\section*{Berry term of the spin path integral and quenching of tunnelling}

Conventions: $\hbar=1$, and $S\ge 1/2$ is an integer or a half-integer. The frame $(\mathbf e_1,\mathbf e_2,\mathbf e_3)$ is right-handed and is chosen anew where needed; $|m\rangle$ is the eigenstate of $S_3$ with eigenvalue $m$. Two bosons $a,b$ realise the spin through $S_+=a^\dagger b$, $S_-=b^\dagger a$, $S_3=(a^\dagger a-b^\dagger b)/2$, with
\begin{equation}
|m\rangle=\frac{(a^\dagger)^{S+m}(b^\dagger)^{S-m}}{\sqrt{(S+m)!\,(S-m)!}}\,|\mathrm{vac}\rangle .
\end{equation}
A state is thus a homogeneous polynomial of degree $2S$ in $a^\dagger,b^\dagger$, and a rotation is a linear substitution of these two variables.

\subsection*{Problem 1. Coherent states}

For the unit vector $\mathbf n=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$ define
\begin{equation}
|\mathbf n\rangle=\frac{(c^\dagger)^{2S}}{\sqrt{(2S)!}}\,|\mathrm{vac}\rangle,\qquad
c^\dagger=\cos\frac{\theta}{2}\,a^\dagger+e^{i\phi}\sin\frac{\theta}{2}\,b^\dagger .
\end{equation}
Find the overlap of two such states, a resolution of the identity, and the means of $S_i$ and $S_i^2$.

\paragraph{Solution.}
The $(2S)!$ contractions each give $[c',c^\dagger]^{2S}$, so
\begin{equation}\label{eq:overlap}
\langle\mathbf n'|\mathbf n\rangle=\Big(\cos\frac{\theta'}{2}\cos\frac{\theta}{2}+e^{i(\phi-\phi')}\sin\frac{\theta'}{2}\sin\frac{\theta}{2}\Big)^{2S}.
\end{equation}
Put $p=\cos^2(\theta/2)$. By the binomial theorem $\langle m|\mathbf n\rangle$ has the phase $e^{i(S-m)\phi}$, and
\begin{equation}
|\langle m|\mathbf n\rangle|^2=\binom{2S}{S+m}p^{S+m}(1-p)^{S-m}.
\end{equation}
Integrate $|\mathbf n\rangle\langle\mathbf n|$ with $d\Omega=2\,dp\,d\phi$. The $\phi$ integral removes the off-diagonal elements, and the $p$ integral of each diagonal element is a beta integral equal to $1/(2S+1)$. Hence
\begin{equation}\label{eq:unity}
\frac{2S+1}{4\pi}\int d\Omega\,|\mathbf n\rangle\langle\mathbf n|=1 .
\end{equation}
The binomial distribution gives $m$ the mean $S\cos\theta$ and the variance $(S/2)\sin^2\theta$. Rotations carry coherent states into coherent states up to a phase, so for any axis $i$
\begin{equation}\label{eq:means}
\langle S_i\rangle=Sn_i,\qquad \langle S_i^2\rangle=S\Big(S-\frac12\Big)n_i^2+\frac S2 .
\end{equation}

\subsection*{Problem 2. The Berry term}

Write $Z=\mathrm{Tr}\,e^{-\beta H}$ as a path integral, taking the continuum limit on differentiable paths. Interpret the part of the action that does not contain $H$.

\paragraph{Solution.}
Cut $\beta$ into steps $d\tau$ and insert \eqref{eq:unity} between them. To first order in the step, \eqref{eq:overlap} has no term in $d\theta$, and
\begin{equation}
\langle\mathbf n+d\mathbf n|e^{-H d\tau}|\mathbf n\rangle
=1-2iS\sin^2\frac{\theta}{2}\,d\phi-\langle\mathbf n|H|\mathbf n\rangle\,d\tau .
\end{equation}
The product of these factors gives $Z=\int\mathcal D\mathbf n\,e^{-A}$ over closed paths, with
\begin{equation}\label{eq:action}
A=iS\int(1-\cos\theta)\,d\phi+\int_0^\beta\langle\mathbf n|H|\mathbf n\rangle\,d\tau .
\end{equation}
The first term is the Berry term. By Stokes' theorem
\begin{equation}
\oint(1-\cos\theta)\,d\phi=\iint\sin\theta\,d\theta\,d\phi=\Omega ,
\end{equation}
the oriented solid angle of the surface that is bounded by the path and avoids the south pole. A real closed path therefore carries the phase factor $e^{-iS\Omega}$, whatever its speed. Another choice of pole changes $\Omega$ by a multiple of $4\pi$. Since $2S$ is an integer, $e^{-iS\Omega}$ is unchanged, and the polar axis may be chosen freely.

\subsection*{Problem 3. The two instantons}

Take
\begin{equation}\label{eq:H}
H=-DS_z^2+E(S_x^2-S_y^2)-hS_x,\qquad 0<E<D,
\end{equation}
where $h=g\mu_BB$ is the Zeeman energy of a field $B$ pointing along $-x$. Then $z$ is the easy axis, $y$ the medium axis and $x$ the hard axis. Up to a constant, any quadratic anisotropy with three distinct principal values takes this form once its axes are so labelled. To leading order in $S$ at fixed $h/S$, find the paths that join the classical minima, and their actions.

\paragraph{Solution.}
Define
\begin{equation}
k_1=D+E,\qquad k_2=D-E,\qquad \lambda=\frac{k_2}{k_1},\qquad u_0=\frac{h}{2k_1S}.
\end{equation}
Then $0<\lambda<1$ and $H=k_1S_x^2+k_2S_y^2-hS_x-DS(S+1)$. Put the pole on the hard axis, $(\mathbf e_1,\mathbf e_2,\mathbf e_3)=(\hat z,-\hat y,\hat x)$, and write $u=\cos\theta=n_x$. At leading order \eqref{eq:means} gives $\langle S_i^2\rangle=S^2n_i^2$. The energy, counted from its minimum, is
\begin{equation}
\mathcal E=k_1S^2\big[(u-u_0)^2+\lambda(1-u^2)\sin^2\phi\big].
\end{equation}
For $|u_0|<1$ it has two minima, at $u=u_0$ with $\phi=0$ and $\phi=\pi$. Variation of \eqref{eq:action} gives
\begin{equation}\label{eq:motion}
iS\,\frac{d\phi}{d\tau}=\frac{\partial\mathcal E}{\partial u},\qquad
iS\,\frac{du}{d\tau}=-\frac{\partial\mathcal E}{\partial\phi}.
\end{equation}
These equations conserve $\mathcal E$, so a path that leaves a minimum has $\mathcal E=0$. On the real sphere this condition leaves the two minima alone; the path must be continued to complex $u$. With $s=\lambda\sin^2\phi$ the condition reads $(1-s)u^2-2u_0u+u_0^2+s=0$, so
\begin{equation}
u_\pm=\frac{u_0\pm iw}{1-s},\qquad w=\sqrt{s\,(1-u_0^2-s)} .
\end{equation}
Assume $u_0^2<1-\lambda$. Then $w$ is real for all real $\phi$, and \eqref{eq:motion} becomes $d\phi/d\tau=\pm2k_1Sw$. The instanton $u_+$ runs from $\phi=0$ to $\pi$, and $u_-$ runs from $0$ to $-\pi$. They reach the same minimum on opposite sides of the hard axis.

As $\mathcal E=0$, the action is the Berry term $iS\int(1-u_\pm)\,d\phi$ alone:
\begin{equation}
A_\pm=A_0\pm i\Phi,\qquad
A_0=S\int_0^\pi\frac{w\,d\phi}{1-s},\qquad
\Phi=S\int_0^\pi\Big(1-\frac{u_0}{1-s}\Big)d\phi .
\end{equation}
The integral $\int_0^\pi d\phi/(1-\lambda\sin^2\phi)=\pi/\sqrt{1-\lambda}$ gives
\begin{equation}\label{eq:phase}
\Phi=\pi\Big(S-\frac{h}{h_p}\Big),\qquad
h_p=2k_1\sqrt{1-\lambda}=2\sqrt{2E(E+D)} .
\end{equation}
The premise $u_0^2<1-\lambda$ is the same as $|h|<Sh_p$. At $h=0$ the substitution $v=\cos\phi$ yields
\begin{equation}
A_0=S\int_{-1}^{1}\frac{\sqrt\lambda\,dv}{\sqrt{1-\lambda+\lambda v^2}}
=S\ln\frac{1+\sqrt\lambda}{1-\sqrt\lambda}.
\end{equation}

\subsection*{Problem 4. Interference and quenching}

Assume $A_0\gg1$ and treat the instantons as a dilute gas. Give each the weight $Ke^{-A_\pm}$ per unit time, with a common prefactor $K>0$ that is not calculated here. Find the splitting of the two lowest levels and its zeros for $|h|<Sh_p$.

\paragraph{Solution.}
The two routes add to the hopping amplitude
\begin{equation}
\Gamma=K\big(e^{-A_+}+e^{-A_-}\big)=2Ke^{-A_0}\cos\Phi .
\end{equation}
Their relative phase $2\Phi$ is $S$ times the solid angle, continued to complex $u$, of the loop formed by one instanton and the reverse of the other. The return hop has the same amplitude, because $\mathcal E$ has period $\pi$ in $\phi$.

Integration over the ordered times of $N$ hops gives $(\beta\Gamma)^N/N!$. Even $N$ return to the starting well and sum to $\cosh\beta\Gamma$; odd $N$ end in the other well and sum to $\sinh\beta\Gamma$. In the space of the two wells, $e^{-\beta H}$ thus has eigenvalues proportional to $e^{\pm\beta\Gamma}$. The splitting is $2|\Gamma|$:
\begin{equation}\label{eq:split}
\Delta=4Ke^{-A_0}\,\Big|\cos\Big[\pi\Big(S-\frac{h}{h_p}\Big)\Big]\Big| .
\end{equation}
At zero field $\Delta\propto|\cos\pi S|$. The two routes add for integer $S$ and cancel for half-integer $S$, in agreement with Kramers' theorem for a time-reversal invariant $H$. In a hard-axis field the tunnelling is quenched at the $2S$ values
\begin{equation}\label{eq:zeros}
h=\Big(m+\frac12\Big)h_p,\qquad m=-S,\dots,S-1 .
\end{equation}
The period of the interference factor in the field is
\begin{equation}\label{eq:period}
B_p=\frac{2}{g\mu_B}\sqrt{2E(E+D)} .
\end{equation}

\subsection*{Problem 5. The zeros at arbitrary spin}

Drop the premises of large $S$ and of a dilute gas. Prove that the lowest level of \eqref{eq:H} is degenerate if and only if $h$ takes one of the values \eqref{eq:zeros}.

\paragraph{Solution.}
Put $\sin\gamma=\sqrt\lambda$ with $0<\gamma<\pi/2$, so that $h_p=2k_1\cos\gamma$. Eliminating $S_y^2$ gives
\begin{equation}
H=k_1\big(\cos^2\gamma\,S_x^2-\sin^2\gamma\,S_z^2\big)-hS_x-ES(S+1).
\end{equation}
Choose the tilted frame $S_3=\cos\gamma\,S_x+\sin\gamma\,S_z$, $S_1=\sin\gamma\,S_x-\cos\gamma\,S_z$, $S_2=S_y$. The difference of squares is half the anticommutator of $S_3$ with $\cos2\gamma\,S_3+\sin2\gamma\,S_1$. Therefore
\begin{equation}
\begin{split}
H={}&k_1\big[\cos2\gamma\,S_3^2+\sin\gamma\cos\gamma\,(S_3S_1+S_1S_3)\big]\\
&-h(\cos\gamma\,S_3+\sin\gamma\,S_1)-ES(S+1).
\end{split}
\end{equation}
This matrix is tridiagonal, with
\begin{equation}
\langle m+1|H|m\rangle=\frac{\sin\gamma}{2}\sqrt{(S-m)(S+m+1)}\,\Big[\Big(m+\frac12\Big)h_p-h\Big].
\end{equation}

\emph{Necessity.} If none of these elements vanishes, the eigenvalue equation is a three-term recursion that fixes an eigenvector from its first component. Every level is then simple. A degeneracy thus requires \eqref{eq:zeros}.

\emph{Sufficiency.} A rotation by $\pi$ about $z$ reverses $h$, so take $h=(m+1/2)h_p$ with $m\ge-1/2$. Then $H$ splits into a block $V_>$ with $S_3\ge m+1$ and a block $V_<$ with $S_3\le m$. By the same recursion each block has simple levels.

Let $\psi$ be an eigenvector in $V_>$. Its polynomial is divisible by $(a^\dagger)^{S+m+1}$. The rotation $R$ by $\pi$ about $x$ commutes with $H$ and moves $\mathbf e_3$, so it turns $a^\dagger$ into an independent linear form $a'^\dagger$. If $R\psi$ were proportional to $\psi$, the polynomial would be divisible by $(a'^\dagger)^{S+m+1}$ too. Its degree would be at least $2(S+m+1)>2S$, which is impossible. Hence $\psi$ and $R\psi$ are independent, and each of the $S-m$ levels of $V_>$ is also a level of $V_<$.

Now let $\gamma\to0$ at fixed $k_1$ and $m$, keeping $h=(m+1/2)h_p$. In the limit $H=k_1(S_3-m-1/2)^2$ plus a constant, and the lowest states of the two blocks, $|m+1\rangle$ and $|m\rangle$, have equal energy. The levels of $V_<$ are continuous in $\gamma$ and do not meet one another, so the lowest level of $V_>$ cannot change its partner. The ground level is therefore twofold for $0<\gamma<\pi/2$, and the spacing \eqref{eq:period} holds for every $S$ that has more than one zero.

\subsection*{Problem 6. A Co atom on Cu$_2$N/Cu(100)}

Model the atom as an isolated spin $S=3/2$ with the Hamiltonian \eqref{eq:H}. Assume $D=1.5$~meV, $E=1.0$~meV and $g=2$; the numbers below belong to this model. Find the quenching fields, check them by diagonalisation, and determine what happens to the ground state at the positive one.

\paragraph{Solution.}
Here $\lambda=0.200$ and $h_p=4.47$~meV. By \eqref{eq:zeros} and \eqref{eq:period} the splitting vanishes at $B=0$ and at $B=\pm B_p$, with $B_p=38.6$~T. The zero-field action is $A_0=1.44$. We take the size of the splitting from the matrix, which needs no premise on $A_0$.

Quantise along $x$, in the frame of Problem 3. Then $H$ connects states whose $m$ differ by 2. It splits into the block $\sigma=+$ with $m=3/2,-1/2$ and the block $\sigma=-$ with $m=-3/2,1/2$. With $\kappa=(D+3E)/2$,
\begin{equation}
H_\sigma=-\frac{5D}{4}-\frac{\sigma h}{2}+
\begin{pmatrix}\kappa-\sigma h&-\sqrt3\,k_2/2\\-\sqrt3\,k_2/2&-\kappa+\sigma h\end{pmatrix}.
\end{equation}
The levels are
\begin{equation}
-\frac{5D}{4}-\frac{\sigma h}{2}\pm r_\sigma,\qquad
r_\sigma=\sqrt{(\kappa-\sigma h)^2+\frac34k_2^2}.
\end{equation}
At $h=0$ they form two Kramers doublets, separated by $2\sqrt{D^2+3E^2}=4.58$~meV.

Take $h\ge0$. Since $r_++r_->h$, the lower roots $\varepsilon_\sigma$ of the two blocks are the two lowest levels. Using $r_-^2-r_+^2=4\kappa h$,
\begin{equation}
\delta=\varepsilon_+-\varepsilon_-=r_--r_+-h=h\Big(\frac{4\kappa}{r_++r_-}-1\Big),\qquad \Delta=|\delta| .
\end{equation}
A zero with $h>0$ requires $r_++r_-=4\kappa$ and $r_--r_+=h$, that is $r_\sigma=2\kappa-\sigma h/2$. Squaring gives
\begin{equation}
h^2=4\kappa^2-k_2^2=8E(E+D)=h_p^2 ,
\end{equation}
the value found from the Berry term. The sum $r_++r_-$ is even and strictly convex in $h$, so it grows for $h>0$. Hence $\delta$ is positive below $h_p$ and negative above it. For $0<h<3h_p/2$ this is the sign of $-\cos\Phi=\sin(\pi h/h_p)$, so the level order reverses where the interference factor in \eqref{eq:split} passes through zero.

The reversal of the level order shows in a plot of the exact difference $\delta$ against the field, for $S=3/2$, $D=1.5$~meV, $E=1.0$~meV and $g=2$, beside the interference factor $-\cos\Phi$ scaled to agree with $\delta$ at $B_p/2$. The two curves differ in shape, but both vanish at $B=0$ and change sign at the same field, $B_p=38.6$~T. The ground state lies in the block $\sigma=-$ where $\delta>0$ and in the block $\sigma=+$ where $\delta<0$.

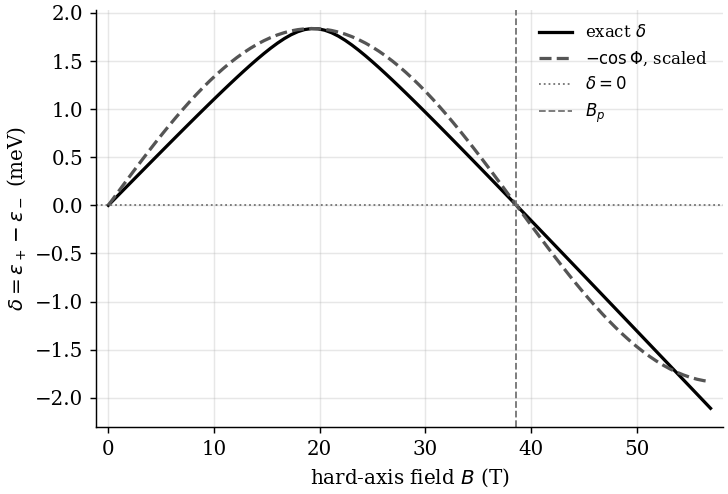

\begin{center}
\begin{tabular}{cccc}
$h/h_p$ & $B$ (T) & $\Delta$ (meV) & ground block\\
\hline
0 & 0 & 0 & both\\
1/4 & 9.66 & 1.07 & $-$\\
1/2 & 19.3 & 1.84 & $-$\\
3/4 & 29.0 & 1.08 & $-$\\
1 & 38.6 & 0 & both\\
5/4 & 48.3 & 1.11 & $+$
\end{tabular}
\end{center}

At $B_p$ the degenerate pair lies at $-5D/4-2\kappa$, and the next level is higher by $4\kappa-h_p=4.53$~meV. The Hellmann--Feynman theorem gives the spin along the hard axis in the lower state of each block:
\begin{equation}
\langle S_x\rangle_\sigma=-\frac{\partial\varepsilon_\sigma}{\partial h}=\frac{\sigma}{2}+\frac{h-\sigma\kappa}{r_\sigma}.
\end{equation}
As the field rises through $B_p=38.6$~T, the ground state of the model atom passes from the block $\sigma=-$ to the block $\sigma=+$, and $\langle S_x\rangle$ jumps from 0.498 to 1.48.